# Depletion length from an alumina CVD run with flow reversal

## Problem

A row of cutting tools fills a deposition zone $0\le x\le L$, with $L$ = 0.8 m. Alumina is deposited for a time $t$ = 18000 s, half with forward and half with reverse flow. The coated area per unit length, tools and walls together, is assumed to be $a$ = 1.5 m²/m. The volume flow at reactor conditions is $Q$ = 2000 cm³/s.

The thickness readings, made for this exercise, are $h_e$ = 6.9 µm at one end and $h_c$ = 5.5 µm at the centre. Their errors are independent, each with standard deviation $\sigma$ = 0.1 µm. Treat the other inputs as error-free.

Assume steady, isothermal plug flow with constant $Q$, no axial diffusion, instantaneous switching and the same inlet concentration in both directions. The precursor, of concentration $c$, is consumed at the rate $kc$ per unit area, and the growth rate is proportional to $kc$.

(a) Derive the thickness profile.

(b) Infer the depletion length $\ell$, the inlet growth rate $G_0$ and the rate constant $k$.

(c) Propagate the errors to first order.

(d) Compare the precision with that of a one-way run.

(e) What flow lowers the end-to-centre ratio to 1.05?

## Solution

**(a)** The precursor balance $Q\,dc/dx=-kac$ gives the forward growth rate $G_0e^{-x/\ell}$, with $\ell=Q/(ka)$. Reversal replaces $x$ by $L-x$, so

$$h(x)=\frac{G_0t}{2}\left[e^{-x/\ell}+e^{-(L-x)/\ell}\right]=G_0t\,e^{-u}\cosh\frac{x-L/2}{\ell},\qquad u=\frac{L}{2\ell}.$$

Hence $h_c=G_0t\,e^{-u}$, and the end-to-centre ratio is $r=h_e/h_c=\cosh u$.

**(b)** For $h_e>h_c$ there is one positive solution, $u=\operatorname{arcosh}r$. Then

$$\ell=\frac{L}{2u},\qquad k=\frac{2Qu}{aL},\qquad G_0t=h_ce^{u}=h_e+\sqrt{h_e^2-h_c^2}.$$

The readings give $r$ = 1.255 and $u$ = 0.699, so $\ell$ = 57.2 cm, $G_0$ = 0.615 nm/s and, for the model's assumed area, $k$ = 2.33 mm/s.

The plot below shows the profile $h(x)$ and the contributions of the forward and reverse halves of the run for these values of $\ell$ and $G_0$, with $L$ = 0.8 m and $t$ = 18000 s. Each contribution decays exponentially from its own inlet, and their sum is symmetric, with $h_e$ = 6.9 µm at both ends and a minimum of $h_c$ = 5.5 µm at the centre. The curve passes through both readings by construction, since they fix its two parameters.

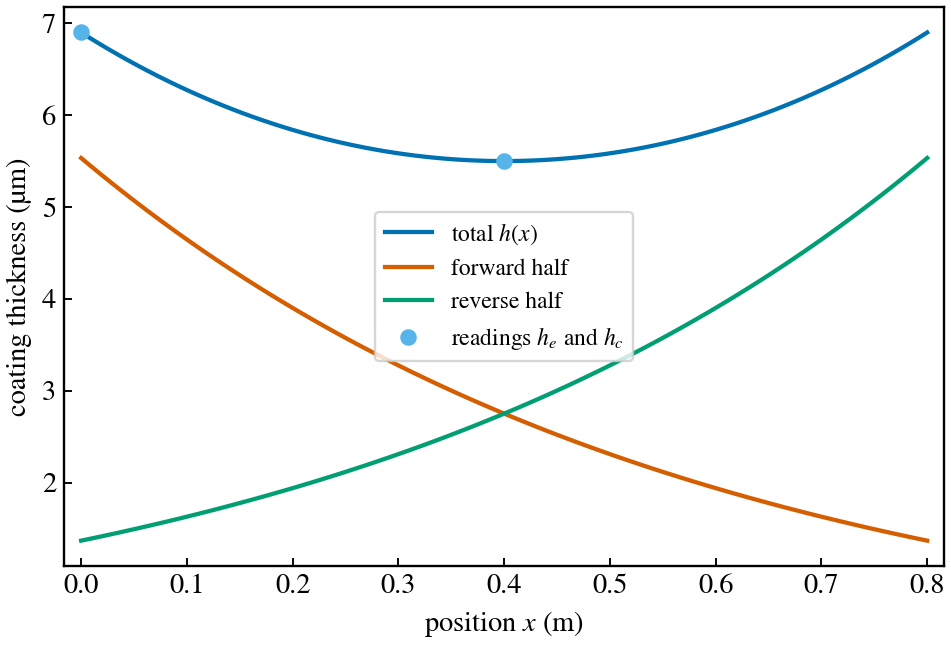

**(c)** Differentiating $\cosh u=h_e/h_c$ and $G_0t=h_ce^u$ gives

$$du=\frac{dh_e-\cosh u\,dh_c}{h_c\sinh u},\qquad t\,dG_0=\frac{e^u\,dh_e-dh_c}{\sinh u}.$$

Independent errors add in quadrature:

$$\sigma_u=\frac{\sigma}{h_c}\frac{\sqrt{1+\cosh^2u}}{\sinh u},\qquad \sigma_{G_0}=\frac{\sigma}{t}\frac{\sqrt{1+e^{2u}}}{\sinh u}.$$

Thus $\sigma_u$ = 0.039. Since $\ell\propto1/u$ and $k\propto u$, both have the relative error $\sigma_u/u$ = 5.5 %. The results are

- $\ell$ = (57.2 ± 3.2) cm,
- $G_0$ = (0.615 ± 0.016) nm/s,
- $k$ = (2.33 ± 0.13) mm/s.

A calibration factor common to both readings cancels from $r$. It leaves $\ell$ and $k$ unchanged and multiplies $G_0$.

**(d)** A one-way run of the same duration would give $h_\text{in}=h_ce^{u}$ and $h_\text{out}=h_ce^{-u}$, so $u=\tfrac12\ln(h_\text{in}/h_\text{out})$. With the same reading errors,

$$\sigma_u'=\frac{\sigma}{2}\sqrt{h_\text{in}^{-2}+h_\text{out}^{-2}}=\frac{\sigma}{h_c}\sqrt{\frac{\cosh 2u}{2}}.$$

This is 0.019, so the reversal run's error is larger by a factor of 2.0. As $u\to0$ this factor grows as $2/u$, because reversal removes the term linear in $u$ from the measured ratio: $r=1+u^2/2+\dots$

**(e)** At fixed $k$, $a$ and $L$, $u\propto1/Q$. The target ratio $r_*$ = 1.05 therefore requires

$$\frac{Q_*}{Q}=\frac{u}{\operatorname{arcosh}r_*}.$$

This factor has the relative error $\sigma_u/u$, so the flow must be multiplied by 2.22 ± 0.12.